Dear colleague,

You asked how the signal of your gas cell depends on optical absorption and on chopping frequency. I take a thick model semiconductor wafer lit through the gas, derive the pressure twice, list what each route assumes, and then turn the formula into numbers.

\section*{Set-up and result}

Let $x\ge 0$ measure depth in the wafer and $z\ge 0$ height in the gas above it. The intensity entering the wafer is $\frac12 I_0(1+\cos\omega t)$, so $I_0$ is its peak value, after reflection. The wafer has absorption coefficient $\beta$, thermal conductivity $k$, heat capacity per volume $\rho c$ and diffusivity $\alpha=k/(\rho c)$. The gas column has length $L$, mean pressure $P_0$, mean temperature $T_0$, heat capacity ratio $\gamma$, conductivity $k_g$, constant-pressure heat capacity per volume $\rho_g c_g$ and diffusivity $\alpha_g=k_g/(\rho_g c_g)$.

Every oscillating quantity is the real part of a complex amplitude times $e^{i\omega t}$; a negative phase is therefore a lag behind the light. The thermal wave numbers and diffusion lengths are
\begin{equation}
\sigma=\frac{1+i}{\mu},\quad \mu=\sqrt{\frac{2\alpha}{\omega}},\qquad
\sigma_g=\frac{1+i}{\mu_g},\quad \mu_g=\sqrt{\frac{2\alpha_g}{\omega}},
\end{equation}
so that $\sigma^2=i\omega/\alpha$ and $\sigma_g^2=i\omega/\alpha_g$. The claim is that the surface temperature amplitude $\theta_0$ and the pressure amplitude $p$ are
\begin{equation}
\theta_0=\frac{I_0\,\beta}{2k\sigma(\beta+\sigma)},\qquad
p=\frac{\gamma P_0}{T_0 L\,\sigma_g}\,\theta_0 .
\label{eq:claim}
\end{equation}

\section*{First derivation: thermal waves and a gas piston}

Light absorbed at depth $x$ releases heat with amplitude $\frac12\beta I_0e^{-\beta x}$ per volume. The heat equation for the temperature amplitude $\theta(x)$ is
\begin{equation}
k\,\theta''-k\sigma^2\theta=-\frac{\beta I_0}{2}\,e^{-\beta x}.
\end{equation}
A trial term $Ae^{-\beta x}$ gives $k(\beta^2-\sigma^2)A=-\beta I_0/2$. Adding the homogeneous solution that decays with depth, we have
\begin{equation}
\theta(x)=A\,e^{-\beta x}+(\theta_0-A)\,e^{-\sigma x},\qquad
A=\frac{\beta I_0}{2k(\sigma^2-\beta^2)} .
\end{equation}
The denominator of $A$ cannot vanish, because $\beta^2$ is real and $\sigma^2$ is imaginary.

In the gas, heated at nearly constant pressure, the decaying thermal wave is $\theta_0e^{-\sigma_g z}$. It carries a heat flux $k_g\sigma_g\theta_0$ away from the surface. The same flux must arrive from the wafer, so $k\theta'(0)=k_g\sigma_g\theta_0$, or
\begin{equation}
-k\beta A-k\sigma(\theta_0-A)=k_g\sigma_g\theta_0 .
\end{equation}
Collecting terms gives $(k\sigma+k_g\sigma_g)\theta_0=k(\sigma-\beta)A=\beta I_0/[2(\beta+\sigma)]$. Hence
\begin{equation}
\theta_0=\frac{1}{1+g}\;\frac{I_0\,\beta}{2k\sigma(\beta+\sigma)},\qquad
g=\frac{k_g\sigma_g}{k\sigma}=\frac{k_g\,\mu}{k\,\mu_g}.
\label{eq:loss}
\end{equation}
The number $g$ is real and independent of frequency, since $\mu/\mu_g=\sqrt{\alpha/\alpha_g}$. For $g\ll1$ we drop it and obtain the first half of (\ref{eq:claim}).

Now the piston. At constant pressure, an ideal-gas layer of thickness $dz$ expands by the fraction $\theta_0e^{-\sigma_gz}/T_0$. When $\mu_g\ll L$, the wave dies out well inside the column, and the top of the warmed layer moves by
\begin{equation}
\delta=\frac{\theta_0}{T_0}\int_0^\infty e^{-\sigma_g z}\,dz=\frac{\theta_0}{T_0\,\sigma_g}.
\end{equation}
The remaining gas, of length $L$ to leading order in $\mu_g/L$, is compressed adiabatically by this displacement. From $PV^\gamma=\mathrm{const}$ follows $p=\gamma P_0\delta/L$, which is the second half of (\ref{eq:claim}).

To expose the two limits, put $X=\beta\mu$ and use $\sigma\sigma_g=2i/(\mu\mu_g)$. The pressure becomes
\begin{equation}
p=-i\,P_s\,\frac{X}{X+1+i},\qquad
P_s=\frac{\gamma P_0 I_0\,\mu\mu_g}{4kT_0L}.
\label{eq:compact}
\end{equation}
Since $\mu\mu_g=2\sqrt{\alpha\alpha_g}/\omega$, the scale $P_s$ falls as $1/\omega$. The limits are
\begin{equation}
p\to P_s\,e^{-i\pi/2}\quad(X\gg1),\qquad
p\to \frac{P_s\,\beta\mu}{\sqrt2}\,e^{-3i\pi/4}\quad(X\ll1).
\end{equation}
Strong absorption gives a saturated signal: it no longer depends on $\beta$, and it scales as $\omega^{-1}$. Weak absorption gives a signal proportional to $\beta$ and to $\omega^{-3/2}$, with an extra lag of one eighth of a cycle, that is $45^\circ$.

\section*{Second derivation: heat pulses and an energy balance}

This time we start from the response to a single pulse. Let unit energy per area be released at depth $x'$ at time zero, below an insulated surface. The source and its mirror image contribute equally at $x=0$, so the surface temperature at time $t$ is
\begin{equation}
G(x',t)=\frac{1}{\rho c\sqrt{\pi\alpha t}}\;e^{-x'^2/(4\alpha t)} .
\end{equation}
The oscillating light is a succession of such pulses at all depths and all earlier times. A pulse of age $t$ carries the phase factor $e^{-i\omega t}$ relative to the present. Therefore
\begin{equation}
\theta_0=\frac{I_0}{2}\int_0^\infty dx'\,\beta e^{-\beta x'}\int_0^\infty dt\,e^{-i\omega t}\,G(x',t).
\label{eq:super}
\end{equation}

The time integral follows from a formula that we shall use twice:
\begin{equation}
\int_0^\infty \frac{e^{-st-d^2/t}}{\sqrt{\pi t}}\,dt=\frac{e^{-2d\sqrt s}}{\sqrt s},\qquad d\ge0.
\label{eq:master}
\end{equation}
To prove it for real $s>0$, set $t=u^2$ and complete the square. The left side becomes
\begin{equation}
\frac{2}{\sqrt\pi}\,e^{-2d\sqrt s}\int_0^\infty e^{-(\sqrt s\,u-d/u)^2}\,du .
\end{equation}
For $d=0$ the remaining integral is half a Gaussian integral, $\sqrt\pi/(2\sqrt s)$. For $d>0$, the substitution $u\to d/(\sqrt s\,u)$ leaves the exponential unchanged and replaces $du$ by $d\,du/(\sqrt s\,u^2)$. Averaging the two forms gives
\begin{equation}
\frac{1}{2\sqrt s}\int_0^\infty e^{-(\sqrt s\,u-d/u)^2}\left(\sqrt s+\frac{d}{u^2}\right)du
=\frac{1}{2\sqrt s}\int_{-\infty}^{\infty}e^{-v^2}dv=\frac{\sqrt\pi}{2\sqrt s},
\end{equation}
with $v=\sqrt s\,u-d/u$. This proves (\ref{eq:master}) for real $s>0$. Both sides are analytic for $\mathrm{Re}\,s>0$, and the integral still converges at $s=i\omega$, so the formula extends there with the root of positive real part, $\sqrt{i\omega}=\sigma\sqrt\alpha$.

With $d=x'/(2\sqrt\alpha)$, the time integral in (\ref{eq:super}) is
\begin{equation}
\int_0^\infty e^{-i\omega t}G(x',t)\,dt=\frac{e^{-\sigma x'}}{\rho c\,\alpha\,\sigma}=\frac{e^{-\sigma x'}}{k\sigma}.
\end{equation}
A layer at depth $x'$ is thus heard through the factor $e^{-\sigma x'}$: its contribution is weakened by $e^{-x'/\mu}$ and delayed in phase by $x'/\mu$. Summing over depth gives
\begin{equation}
\theta_0=\frac{I_0}{2k\sigma}\int_0^\infty\beta\,e^{-(\beta+\sigma)x'}dx'
=\frac{I_0\,\beta}{2k\sigma(\beta+\sigma)} .
\end{equation}

The two limits can be read from the integral itself. For $\beta\mu\gg1$ all heat is released before $e^{-\sigma x'}$ departs from one, and $\theta_0\to I_0/(2k\sigma)$. For $\beta\mu\ll1$ the light is uniform over the depth that is heard, and $\theta_0\to\beta I_0/(2k\sigma^2)=\beta I_0/(2i\omega\rho c)$. The latter is the temperature of a uniformly heated volume without conduction. The missing factor $1/\sigma$ in the first limit accounts for the $45^\circ$ difference.

For the gas we use energy instead of displacement. An ideal gas with constant heat capacities has internal energy $P/(\gamma-1)$ per volume, whatever its temperature profile. In a rigid cell with uniform pressure, the heat flux amplitude $q$ entering from the wafer obeys
\begin{equation}
i\omega\,L\,p=(\gamma-1)\,q .
\label{eq:first}
\end{equation}

To find $q$, note that the gas temperature $T$ obeys $\rho_gc_g\,\partial_tT-\partial_tP=k_g\,\partial_z^2T$ to first order in the oscillation. Its amplitude minus the adiabatic part $p/(\rho_gc_g)$ therefore obeys the plain diffusion equation. At the surface this difference has amplitude $\chi_0=\theta_0-p/(\rho_gc_g)$. A unit temperature step at the boundary of a half-space drives the flux $\sqrt{k_g\rho_gc_g/(\pi t)}$. Superposing steps, whose rate has amplitude $i\omega\chi_0$, and using (\ref{eq:master}) with $d=0$, we get
\begin{equation}
q=\sqrt{k_g\rho_gc_g}\;i\omega\chi_0\int_0^\infty\frac{e^{-i\omega t}}{\sqrt{\pi t}}\,dt
=i\omega\,\frac{\rho_gc_g}{\sigma_g}\,\chi_0 .
\end{equation}
The ideal-gas relation $\rho_gc_gT_0=\gamma P_0/(\gamma-1)$ turns (\ref{eq:first}) into $p=\gamma P_0\chi_0/(T_0L\sigma_g)$. Solving for $p$ gives
\begin{equation}
p=\frac{\gamma P_0\,\theta_0}{T_0L\,\sigma_g}\left[1+\frac{\gamma-1}{\sigma_gL}\right]^{-1}.
\label{eq:long}
\end{equation}
For $|\sigma_g|L\gg\gamma-1$ the bracket tends to one, and the second half of (\ref{eq:claim}) is recovered.

\section*{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item The problem is one-dimensional: the light covers the whole wafer area under the gas evenly.
\item The wafer acts as a half-space, its intensity decays as $e^{-\beta x}$, and absorbed energy becomes heat on the spot and without delay. Carrier diffusion before recombination is thereby excluded.
\item Material properties are constant, and the oscillations are small enough for linear equations.
\item The gas is ideal with constant heat capacities, is transparent, and has uniform pressure. The cell is rigid, its other walls exchange no heat with the gas, and $L\gg\mu_g$.
\end{itemize}

The first route assumes a periodic state from the outset. It retains the heat lost to the gas, so (\ref{eq:loss}) shows what is dropped when $g\ll1$. It neglects the heating of the gas by its own compression within the thermal layer, and it treats the rest of the column as an adiabatic spring.

The second route assumes that pulses superpose and that the modulation has lasted long enough for the time integrals to extend to infinity. It takes the wafer surface as insulated when computing $\theta_0$, which is the leading order in $g$. It retains compression heating, so (\ref{eq:long}) shows what is dropped for a long column. It needs no displacement of a gas layer.

\section*{Numbers for a model cell}

Take a chopping frequency of 1000 Hz, $I_0=$ 0.1 W/cm$^2$, $T_0=$ 300 K, $P_0=$ 100000 Pa and $L=$ 3 mm. For the model wafer I assume $k=$ 50 W/(m\,K) and $\alpha=$ 0.3 cm$^2$/s; for the model gas I assume $\alpha_g=$ 0.2 cm$^2$/s and $\gamma=$ 1.4. The diffusion lengths are then $\mu=$ 0.0977 mm and $\mu_g=$ 0.0798 mm. The gas conductivity follows as $k_g=\alpha_g\gamma P_0/[(\gamma-1)T_0]=$ 0.0233 W/(m\,K).

The two dropped terms are $g=$ 0.0572 per cent and $(\gamma-1)/(|\sigma_g|L)=$ 0.752 per cent, both below one per cent in this model.

Suppose two wavelengths enter with equal $I_0$, one with an assumed $\beta=$ 20000 cm$^{-1}$ and the other with an assumed $\beta=$ 5 cm$^{-1}$. Equation (\ref{eq:compact}) gives the total lag $90^\circ+\psi$ and the local frequency exponent $n=d\ln|p|/d\ln\omega$ as
\begin{equation}
\psi=\arctan\frac{1}{1+X},\qquad
n=-1-\frac{X+2}{2(X^2+2X+2)} .
\end{equation}

\begin{center}
\begin{tabular}{lcc}
 & strong absorption & weak absorption\\ \hline
$\beta\mu$ & 195 & 0.0489\\
$|\theta_0|$ (mK) & 0.687 & 0.0233\\
$|p|$ (mPa) & 6.03 & 0.204\\
total lag (degrees) & 90.3 & 133.6\\
exponent $n$ & −1.00 & −1.49
\end{tabular}
\end{center}

The strong signal lies within one per cent of the saturated value $P_s$, and the weak one within three per cent of $P_s\beta\mu/\sqrt2$.

The pressure amplitude $|p|$ is plotted against $\beta$ for chopping frequencies of 100 Hz, 1 kHz and 10 kHz, with $I_0=$ 0.1 W/cm$^2$ and all other parameters of the model cell held fixed. Each curve first rises in proportion to $\beta$ and then levels off at its saturated value. Faster chopping lowers the whole curve, more strongly on the weakly absorbing side, and moves the bend to larger $\beta$ because $\mu$ shrinks.

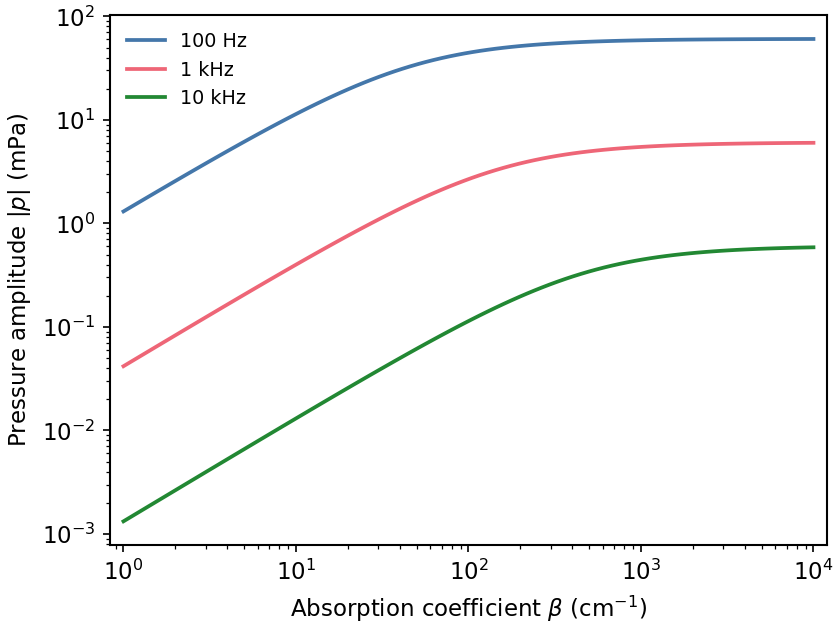

The strongly absorbed wavelength can therefore serve as your reference. In the limit of a fully saturated reference, the lag of the other signal behind it is $\psi$, and the ratio of amplitudes is $r=X/\sqrt{(1+X)^2+1}$. Eliminating $X$ gives
\begin{equation}
\beta=\frac{\cot\psi-1}{\mu},\qquad r=\cos\psi-\sin\psi ,\qquad 0<\psi<\frac{\pi}{4}.
\end{equation}
If you read $\psi=$ 30 degrees in the model cell, then $\beta=$ 74.9 cm$^{-1}$, and the amplitude ratio must be 0.366. The first relation needs no intensity calibration. The second contains neither $\beta$ nor $\mu$, so a reading that violates it contradicts at least one of the premises or the equality of the two intensities.